# Time-even and time-odd blocks of the orbital Hessian

Time reversal divides the orbital rotations of a closed-shell determinant into two classes, and the second-order energy contains no term that joins them. One class carries the static polarisability. The other carries the paramagnetic part of the magnetisability and the instabilities that break Kramers pairing.

## Premises and conventions

**P1. Spinors.** The one-electron space is spanned by a finite, field-independent, orthonormal set of spinors, with two components or with four components and positive energy. Time reversal $\Theta$ is antiunitary, with $\Theta^2=-1$ on one-electron states. The set consists of Kramers pairs $p$ and $\bar p=\Theta p$. A bar may stand on either member of a pair, and a doubly barred index means the original index with a factor $-1$. Creation operators obey $\Theta c_p^\dagger\Theta^{-1}=c_{\bar p}^\dagger$, and the vacuum is invariant.

**P2. Hamiltonian.** The field-free Hamiltonian

$$\hat H_0=\sum_{pq}h_{pq}c_p^\dagger c_q+\tfrac12\sum_{pqrs}(pq|rs)\,c_p^\dagger c_r^\dagger c_sc_q$$

is Hermitian and commutes with $\Theta$. In $(pq|rs)$ the first two indices belong to electron 1 and the last two to electron 2. Spin–orbit coupling may have any strength, and no spatial symmetry is required.

**P3. Reference.** A determinant is *Kramers-restricted* if its occupied space has a basis of whole Kramers pairs, and *Kramers-unrestricted* otherwise. The reference $|0\rangle$ is restricted. The indices $i,j$ label its $N_o$ occupied spinors and $a,b$ the $N_v$ empty ones. Sums run over both members of each pair.

**P4. Fields.** Static uniform electric and magnetic fields $\mathcal F$ and $\mathcal B$, each along a fixed direction, enter in SI units as

$$\hat H=\hat H_0-\mathcal F\hat d-\mathcal B\hat m+\tfrac12\mathcal B^2\hat D .$$

The three field operators are Hermitian one-electron operators. The electric dipole $\hat d$ and the diamagnetic operator $\hat D$ commute with $\Theta$. The magnetic moment obeys $\Theta\hat m\Theta^{-1}=-\hat m$.

Determinants near the reference are written with complex amplitudes $x_{ai}$:

$$|x\rangle=e^{\hat\kappa(x)}|0\rangle,\qquad \hat\kappa=\hat\tau-\hat\tau^\dagger,\qquad \hat\tau=\sum_{ai}x_{ai}\,c_a^\dagger c_i . \tag{1}$$

The amplitudes are treated as a real vector space with the scalar product $x\cdot y=\operatorname{Re}(x^\dagger y)$. The expansion

$$E(x)=\langle x|\hat H_0|x\rangle=E_0+2f\cdot x+x\cdot Mx+O(|x|^3) \tag{2}$$

defines the gradient $2f$ and the symmetric operator $M$. Here $M$, which is half the matrix of second derivatives, is called the orbital Hessian. The Kramers replacement operators are

$$\hat X^{\pm}_{ai}=c_a^\dagger c_i\pm c_{\bar i}^\dagger c_{\bar a}. \tag{3}$$

A rotation is of class $X(+)$ if $\hat\kappa=\sum x_{ai}\hat X^+_{ai}$ and of class $X(-)$ if $\hat\kappa=\sum x_{ai}\hat X^-_{ai}$. A *solution* is a determinant whose energy is stationary under all rotations. A *restricted solution* is a restricted determinant whose energy is stationary under the $X(-)$ rotations.

## Statement

**1. Splitting.** Every amplitude vector is a unique orthogonal sum $x=x^-+x^+$ of an $X(-)$ and an $X(+)$ part, and each class has real dimension $N_oN_v$. The $X(-)$ generators are time-even and preserve Kramers pairing. The $X(+)$ generators are time-odd. The label is thus the sign in (3) and is opposite to the time parity of $\hat\kappa$.

**2. Gradient.** At every restricted determinant the gradient along $X(+)$ rotations vanishes. A restricted solution is therefore a solution.

**3. Hessian.** At every restricted determinant the Hessian is block diagonal:

$$x\cdot Mx=x^-\cdot M^-x^-+x^+\cdot M^+x^+ . \tag{4}$$

**4. Instability.** If $M^+$ has a negative eigenvalue at a restricted solution, unrestricted determinants of lower energy lie arbitrarily close to it. If the reference also has the lowest energy of all restricted determinants, a lower unrestricted solution exists and is degenerate with its time-reversed partner.

**5. Response.** Let the reference be a restricted solution with invertible $M^-$ and $M^+$, and write its energy in the fields as

$$E=E_0-\langle0|\hat d|0\rangle\mathcal F-\tfrac12\alpha\mathcal F^2-\tfrac12\xi\mathcal B^2-G\,\mathcal F\mathcal B+\dots$$

The polarisability $\alpha$, the magnetisability $\xi$ and the mixed coefficient $G$ are

$$\alpha=2\,d\cdot(M^-)^{-1}d,\qquad \xi=-\langle0|\hat D|0\rangle+2\,m\cdot(M^+)^{-1}m,\qquad G=0, \tag{5}$$

where $d$ and $m$ are the vectors of the matrix elements $d_{ai}$ and $m_{ai}$.

## Proof

### Time reversal of the amplitudes

A filled pair is invariant, because $\Theta c_i^\dagger c_{\bar i}^\dagger\Theta^{-1}=-c_{\bar i}^\dagger c_i^\dagger=c_i^\dagger c_{\bar i}^\dagger$. Hence $\Theta|0\rangle=|0\rangle$.

Conversely, a determinant whose occupied space is invariant under $\Theta$ is restricted. For any spinor $\varphi$ in that space, antiunitarity gives $\langle\varphi|\Theta\varphi\rangle=\langle\Theta^2\varphi|\Theta\varphi\rangle=-\langle\varphi|\Theta\varphi\rangle=0$. The spinors $\varphi$ and $\Theta\varphi$ therefore form an orthogonal pair. Their orthogonal complement in the occupied space is again invariant, so the construction can be repeated until the space is exhausted.

Since $\Theta$ conjugates coefficients and bars indices,

$$\Theta\hat\kappa(x)\Theta^{-1}=\hat\kappa(Tx),\qquad (Tx)_{\bar a\bar i}=x_{ai}^*,\qquad \Theta|x\rangle=|Tx\rangle . \tag{6}$$

With the sign rule of P1, the action of $T$ on the four amplitudes that join one occupied pair to one empty pair is

$$T\begin{pmatrix}x_{ai}&x_{a\bar i}\\x_{\bar ai}&x_{\bar a\bar i}\end{pmatrix}=\begin{pmatrix}x_{\bar a\bar i}^*&-x_{\bar ai}^*\\-x_{a\bar i}^*&x_{ai}^*\end{pmatrix}.$$

This map is real-linear, satisfies $T^2=1$ and preserves the scalar product. It is therefore symmetric, and its eigenspaces with eigenvalues $+1$ and $-1$ are orthogonal and span the whole space. Define

$$x^-=\tfrac12(x+Tx),\qquad x^+=\tfrac12(x-Tx),$$

so that $Tx^-=x^-$ and $Tx^+=-x^+$. Solving these conditions for the $2\times2$ block gives, with the Pauli matrices $\boldsymbol\sigma$,

$$x^-=\frac{u\,\mathbb 1+i\,\mathbf v\cdot\boldsymbol\sigma}{\sqrt2},\qquad x^+=i\,\frac{u\,\mathbb 1+i\,\mathbf v\cdot\boldsymbol\sigma}{\sqrt2}. \tag{7}$$

Each class has its own real $u$ and $\mathbf v$, and the squared norm of a block is $u^2+\mathbf v^2$. There are $N_oN_v/4$ blocks with four real parameters per class, which gives the dimension $N_oN_v$.

To connect the eigenspaces with (3), insert $x_{ai}=(Tx)^*_{\bar a\bar i}$ in the second term of $\hat X^\pm_{ai}$ and rename the barred summation indices:

$$\sum_{ai}x_{ai}\hat X^\pm_{ai}=\sum_{ai}x_{ai}\,c_a^\dagger c_i\pm\sum_{ai}(Tx)_{ai}^*\,c_i^\dagger c_a .$$

The right side equals $\hat\kappa(x)$ if and only if $Tx=\mp x$. Thus $x^-$ is of class $X(-)$ and $x^+$ of class $X(+)$. By (6), $\hat\kappa(x^-)$ commutes with $\Theta$ and $\hat\kappa(x^+)$ anticommutes with it. The determinant $|x^-\rangle$ is invariant and hence restricted. This proves statement 1.

### The energy to second order

From $\hat\tau^\dagger|0\rangle=0$ and $\hat\tau^\dagger\hat\tau|0\rangle=x^\dagger x\,|0\rangle$, the exponential in (1) expands as

$$|x\rangle=\left(1-\tfrac12x^\dagger x+\hat\tau+\tfrac12\hat\tau^2\right)|0\rangle+O(|x|^3). \tag{8}$$

The energy through second order is then

$$E=E_0+2\operatorname{Re}\langle0|\hat\tau^\dagger\hat H_0|0\rangle+\langle0|\hat\tau^\dagger(\hat H_0-E_0)\hat\tau|0\rangle+\operatorname{Re}\langle0|(\hat\tau^\dagger)^2\hat H_0|0\rangle .$$

The Slater–Condon rules turn the three matrix elements into $x^\dagger f$, $x^\dagger Ax$ and $x^\dagger Bx^*$. The vector $f$ is the empty–occupied part of the Fock matrix, and

$$\begin{aligned}
f_{pq}&=h_{pq}+\sum_j\big[(pq|jj)-(pj|jq)\big],\\
A_{ai,bj}&=f_{ab}\delta_{ij}-f_{ji}\delta_{ab}+(ai|jb)-(ab|ji),\\
B_{ai,bj}&=(ai|bj)-(aj|bi).
\end{aligned} \tag{9}$$

Comparison with (2) gives $Mx=Ax+Bx^*$. This operator is symmetric in the real scalar product because $A$ is Hermitian and $B$ is symmetric.

### Gradient and Hessian

Let $\hat Q$ be Hermitian with $\Theta\hat Q\Theta^{-1}=\nu\hat Q$ and $\nu=\pm1$. For any state $\psi$, antiunitarity gives $\langle\Theta\psi|\hat Q\Theta\psi\rangle=\nu\langle\Theta\psi|\Theta\hat Q\psi\rangle=\nu\langle\hat Q\psi|\psi\rangle$. With (6) this becomes

$$\langle Tx|\hat Q|Tx\rangle=\nu\,\langle x|\hat Q|x\rangle . \tag{10}$$

For $\hat Q=\hat H_0$ it says that the energy is an even function of $x^+$:

$$E(x^-+x^+)=E(x^--x^+). \tag{11}$$

Every term of (2) that is odd in $x^+$ must vanish. At first order this gives $f\cdot x^+=0$, and stationarity has not been used. At a restricted solution $f\cdot x^-=0$ holds as well, so $f=0$. This proves statement 2.

At second order the odd term is $2x^-\cdot Mx^+$. It vanishes for all $x^-$ and $x^+$, which proves (4) and statement 3.

The two blocks can be written on one space. By (7), every $X(+)$ vector is $iy$ with $y$ of class $X(-)$. The factor $i$ leaves the $A$ term unchanged and reverses the $B$ term:

$$y\cdot M^-y=y^\dagger Ay+\operatorname{Re}(y^\dagger By^*),\qquad (iy)\cdot M^+(iy)=y^\dagger Ay-\operatorname{Re}(y^\dagger By^*). \tag{12}$$

The difference between the blocks therefore comes from the electron interaction, through $B$.

### Instability

Let $x_0$ be a normalised $X(+)$ eigenvector with eigenvalue $\lambda<0$. By (11) the energy along $tx_0$ is even in the real parameter $t$, so

$$E(tx_0)=E_0+\lambda t^2+O(t^4).$$

This is below $E_0$ for sufficiently small $t\ne0$.

To see that these determinants are unrestricted, take the Hermitian operator $\hat Q=\hat\tau(x_0)+\hat\tau(x_0)^\dagger$, which is time-odd because $Tx_0=-x_0$. The argument leading to (10) makes its expectation value zero in any restricted determinant. By (8), its expectation value in $|tx_0\rangle$ is $2t+O(t^2)$, which is not zero for small $t\neq0$.

All determinants arise from $|0\rangle$ by unitary transformations of a finite set of spinors. They form a compact set, on which the smooth function $E$ attains its minimum. That minimum is a solution with energy below $E_0$. If no restricted determinant lies below $E_0$, it is unrestricted. Its time-reversed partner then has a different occupied space and, by P2, the same energy. This proves statement 4.

### Static response

For a Hermitian one-electron operator, (8) gives

$$\langle x|\hat Q|x\rangle=\langle0|\hat Q|0\rangle+2\,Q\cdot x+O(|x|^2),$$

where $Q$ is the vector of the elements $Q_{ai}$. Comparing orders in (10) yields $TQ=\nu Q$, and $\langle0|\hat Q|0\rangle=0$ if $\nu=-1$. Hence $d$ is of class $X(-)$, $m$ is of class $X(+)$, and the reference has no permanent magnetic moment.

With $f=0$, the energy through second order in amplitudes and fields together is

$$\begin{aligned}E={}&E_0-\mathcal F\langle0|\hat d|0\rangle+\tfrac12\mathcal B^2\langle0|\hat D|0\rangle\\&+\left[x^-\cdot M^-x^--2\mathcal F\,d\cdot x^-\right]+\left[x^+\cdot M^+x^+-2\mathcal B\,m\cdot x^+\right].\end{aligned}$$

The two brackets share no variable. They are stationary when

$$M^-x^-=\mathcal F\,d,\qquad M^+x^+=\mathcal B\,m ,$$

and they then take the values $-\mathcal F^2\,d\cdot(M^-)^{-1}d$ and $-\mathcal B^2\,m\cdot(M^+)^{-1}m$. No term in $\mathcal F\mathcal B$ appears. Reading off the coefficients gives (5) and proves statement 5. If $M^+$ is positive definite, its contribution to $\xi$ is non-negative, that is, paramagnetic.

The argument extends beyond second order. Equation (10) and P4 give $E(Tx;\mathcal F,-\mathcal B)=E(x;\mathcal F,\mathcal B)$. Since $M$ is invertible, the implicit function theorem supplies a unique stationary point near $x=0$ for weak fields, and uniqueness requires $x(\mathcal F,-\mathcal B)=Tx(\mathcal F,\mathcal B)$. On this branch the solution stays restricted at $\mathcal B=0$, and its energy is even in $\mathcal B$. Terms such as $\mathcal F\mathcal B^2$ are compatible with this symmetry, so the decoupling is a property of the linear response.

## Illustration: a mercury-type model atom

### The model

The model is a spherical atom with two electrons in an orbital $\mathrm s$, which stands for a mercury-type valence shell. It has four empty real orbitals $\mathrm p_x,\mathrm p_y,\mathrm p_z,\mathrm s'$, and all its parameters are assumed. Each orbital is combined with two spin states. With $\Theta$ equal to $-i\sigma_y$ times complex conjugation, the barred partner of a spin-up spinor is the spin-down spinor of the same orbital.

The interaction is the spin-free Coulomb repulsion. The Fock matrix is taken to be diagonal, with orbital energies $\varepsilon$, apart from a spin–orbit term $\tfrac12\zeta\,\mathbf L\cdot\boldsymbol\sigma$ in the p shell, where $\mathbf L$ is in units of $\hbar$. Then $f_{ai}=0$, and $\mathrm s^2$ is a restricted solution.

Let $a$ now label an empty orbital, and let $x_a$ be its $2\times2$ block of amplitudes. Define

$$\Gamma_a=(a\mathrm s|a\mathrm s),\qquad \Delta_a=\varepsilon_a-\varepsilon_{\mathrm s}-(aa|\mathrm{ss}),$$

written $\Gamma,\Delta$ for the p shell and $\Gamma',\Delta'$ for $\mathrm s'$. Spherical symmetry removes the integrals $(ab|\mathrm{ss})$ and $(a\mathrm s|b\mathrm s)$ with $a\ne b$.

### The two blocks

Summing over spins in (9) gives

$$x\cdot Mx=\sum_a\Big\{\Delta_a\operatorname{tr}x_a^\dagger x_a+\Gamma_a|\operatorname{tr}x_a|^2+\Gamma_a\operatorname{Re}\big[(\operatorname{tr}x_a)^2-\operatorname{tr}x_a^2\big]\Big\}+E_{\rm so}.$$

For an $X(-)$ block of the form (7), $\operatorname{tr}x_a=\sqrt2\,u_a$ and $\operatorname{tr}x_a^2=u_a^2-\mathbf v_a^2$. The last term in the braces, which is the $B$ term, becomes $\Gamma_a(u_a^2+\mathbf v_a^2)$. By (12) the braces equal

$$(\Delta_a+3\Gamma_a)u_a^2+(\Delta_a+\Gamma_a)\mathbf v_a^2\quad\text{for }X(-),$$

$$(\Delta_a+\Gamma_a)u_a^2+(\Delta_a-\Gamma_a)\mathbf v_a^2\quad\text{for }X(+).$$

The spin–orbit term belongs to $A$ and is the same in both classes. Let $k,l,n$ be Cartesian indices, and let $v_{kn}$ be component $n$ of $\mathbf v$ for the orbital $\mathrm p_k$. With the Levi-Civita symbol, $(L_n)_{kl}=-i\epsilon_{kln}$, so

$$E_{\rm so}=-\frac{i\zeta}{2}\sum_{kln}\epsilon_{kln}\operatorname{tr}(x_k^\dagger\sigma_nx_l).$$

The product rule of the Pauli matrices gives

$$\operatorname{tr}(x_k^\dagger\sigma_nx_l)=i\Big(u_kv_{ln}-u_lv_{kn}+\sum_{qr}\epsilon_{qnr}v_{kq}v_{lr}\Big),$$

and contraction of the two Levi-Civita symbols leads to

$$E_{\rm so}=\zeta\sum_{kln}\epsilon_{kln}u_kv_{ln}+\frac\zeta2\left[\operatorname{tr}v^2-(\operatorname{tr}v)^2\right].$$

Split the $3\times3$ matrix $v$ into a scalar $v_0$, a vector $\mathbf w$ and a symmetric traceless part $S$:

$$v_{kl}=\frac{v_0\,\delta_{kl}}{\sqrt3}+\sum_n\frac{\epsilon_{kln}w_n}{\sqrt2}+S_{kl}.$$

Its squared norm is $v_0^2+\mathbf w^2+\operatorname{tr}S^2$, while $\operatorname{tr}v=\sqrt3\,v_0$ and $\operatorname{tr}v^2=v_0^2-\mathbf w^2+\operatorname{tr}S^2$. Therefore

$$E_{\rm so}=-\zeta v_0^2-\tfrac12\zeta\,\mathbf w^2+\tfrac12\zeta\operatorname{tr}S^2+\sqrt2\,\zeta\,\mathbf u\cdot\mathbf w .$$

Each pair $(u_k,w_k)$ is thus governed by a $2\times2$ matrix,

$$C^-=\begin{pmatrix}\Delta+3\Gamma&\zeta/\sqrt2\\\zeta/\sqrt2&\Delta+\Gamma-\zeta/2\end{pmatrix},\qquad C^+=C^--2\Gamma\,\mathbb 1 ,$$

and all other amplitudes are uncoupled. With $W=\sqrt{(\Gamma+\zeta/4)^2+\zeta^2/2}$, and primes marking the amplitudes of $\mathrm s'$, the 16 eigenvalues of each block are:

| Amplitudes | Degeneracy | $M^-$ | $M^+$ |
|---|---|---|---|
| $v_0$ | 1 | $\Delta+\Gamma-\zeta$ | $\Delta-\Gamma-\zeta$ |
| $\mathbf u,\mathbf w$, lower | 3 | $\Delta+2\Gamma-\zeta/4-W$ | $\Delta-\zeta/4-W$ |
| $S$ | 5 | $\Delta+\Gamma+\zeta/2$ | $\Delta-\Gamma+\zeta/2$ |
| $\mathbf u,\mathbf w$, upper | 3 | $\Delta+2\Gamma-\zeta/4+W$ | $\Delta-\zeta/4+W$ |
| $\mathbf v'$ | 3 | $\Delta'+\Gamma'$ | $\Delta'-\Gamma'$ |
| $u'$ | 1 | $\Delta'+3\Gamma'$ | $\Delta'+\Gamma'$ |

For positive $\Gamma$ and $\zeta$, the identity $(\Gamma+3\zeta/4)^2-W^2=\Gamma\zeta$ gives $W<\Gamma+3\zeta/4$. The lowest p-shell eigenvalue is therefore $\Delta-\Gamma-\zeta$, and it belongs to $M^+$.

### Polarisability and magnetisability

Take both fields along $z$, with the gauge origin at the nucleus. The dipole operator $-ez$, with $e$ the elementary charge, joins $\mathrm s$ to $\mathrm p_z$ through the spin-free element $z_{\rm sp}=\langle\mathrm p_z|z|\mathrm s\rangle$. By (7), $d$ has the single component $u_z=-\sqrt2\,ez_{\rm sp}$. Equation (5) and the upper left element of $(C^-)^{-1}$ give

$$\alpha=\frac{4e^2z_{\rm sp}^2}{\Delta+3\Gamma-\dfrac{\zeta^2}{2\Delta+2\Gamma-\zeta}} . \tag{13}$$

The operator $-\mu_B(L_z+\sigma_z)$, with $\mu_B$ the Bohr magneton, maps the occupied pair into itself and contributes nothing to $m$. The model represents the relativistic correction to the moment by an assumed element $-\eta\mu_B\sigma_z$ between $\mathrm s$ and $\mathrm s'$, with real $\eta$. By (7), this is an $X(+)$ vector with the single component $v'_z=\sqrt2\,\eta\mu_B$.

The diamagnetic operator is taken as $e^2r^2\sin^2\vartheta/4m_e$ for each electron, where $\vartheta$ is the angle from the field axis and $m_e$ the electron mass. The spherical mean of $\sin^2\vartheta$ is $2/3$, so for two electrons (5) gives

$$\xi=-\frac{e^2\langle r^2\rangle_{\rm s}}{3m_e}+\frac{4\eta^2\mu_B^2}{\Delta'-\Gamma'} . \tag{14}$$

### Numbers

The assumed energies are $\Delta$ = 5 eV, $\Gamma$ = 1 eV, $\zeta$ = 0.5 eV, $\Delta'$ = 8 eV and $\Gamma'$ = 0.2 eV. The assumed matrix elements are $z_{\rm sp}$ = 0.8 Å, $\langle r^2\rangle_{\rm s}$ = 2.5 Å² and $\eta$ = 0.001. The results below are those of the model and are not data for mercury.

| Amplitudes | Eigenvalue of $M^-$ (eV) | Eigenvalue of $M^+$ (eV) |
|---|---|---|
| $v_0$ | 5.50 | 3.50 |
| $\mathbf u,\mathbf w$, lower | 5.70 | 3.70 |
| $S$ | 6.25 | 4.25 |
| $\mathbf u,\mathbf w$, upper | 8.05 | 6.05 |
| $\mathbf v'$ | 8.20 | 7.80 |
| $u'$ | 8.60 | 8.20 |

All eigenvalues are positive, so the restricted solution is a local minimum among all determinants. If $\Delta$ is lowered with the other parameters fixed, $M^+$ acquires a negative eigenvalue below $\Delta=\Gamma+\zeta$ = 1.50 eV. At that threshold the lowest eigenvalue of $M^-$ is still $2\Gamma$ = 2 eV, so the instability is invisible to a variation that preserves Kramers pairing.

Over what range of $\Delta$ does the restricted solution appear stable although it is not? The plot shows the lowest eigenvalue of each block, $\Delta\pm\Gamma-\zeta$ for the amplitude $v_0$, against $\Delta$ at fixed $\Gamma$ = 1 eV and $\zeta$ = 0.5 eV. The two lines run parallel, $2\Gamma$ apart, and for every positive $\Delta$ below 1.50 eV that of $M^+$ is negative while that of $M^-$ stays positive, so the solution is a local minimum among restricted determinants but a saddle point among all determinants.

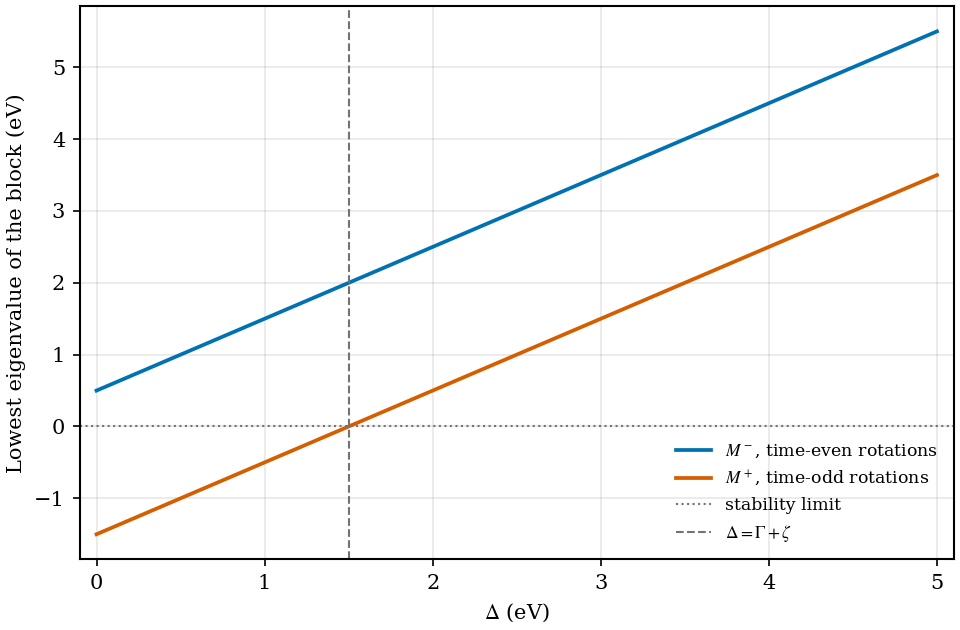

The polarisability (13) comes from the $X(-)$ block. It is $\alpha/4\pi\varepsilon_0$ = 4.62 Å³, or 31.2 in units of $a_0^3$, where $\varepsilon_0$ is the vacuum permittivity and $a_0$ the Bohr radius. The spin–orbit coupling of $u_z$ to $w_z$ raises it by 0.27 per cent above its value at $\zeta=0$.

The magnetisability (14), in units of $e^2a_0^2/m_e$, consists of the diamagnetic expectation value −2.98 and the paramagnetic $X(+)$ response 3.49 × 10⁻⁶. The ratio of their magnitudes, paramagnetic to diamagnetic, is 1.2 × 10⁻⁶, so the model atom is diamagnetic. The electric field drives $(u_z,w_z)$ in $M^-$, the magnetic field drives $v'_z$ in $M^+$, and the mixed coefficient $G$ is zero.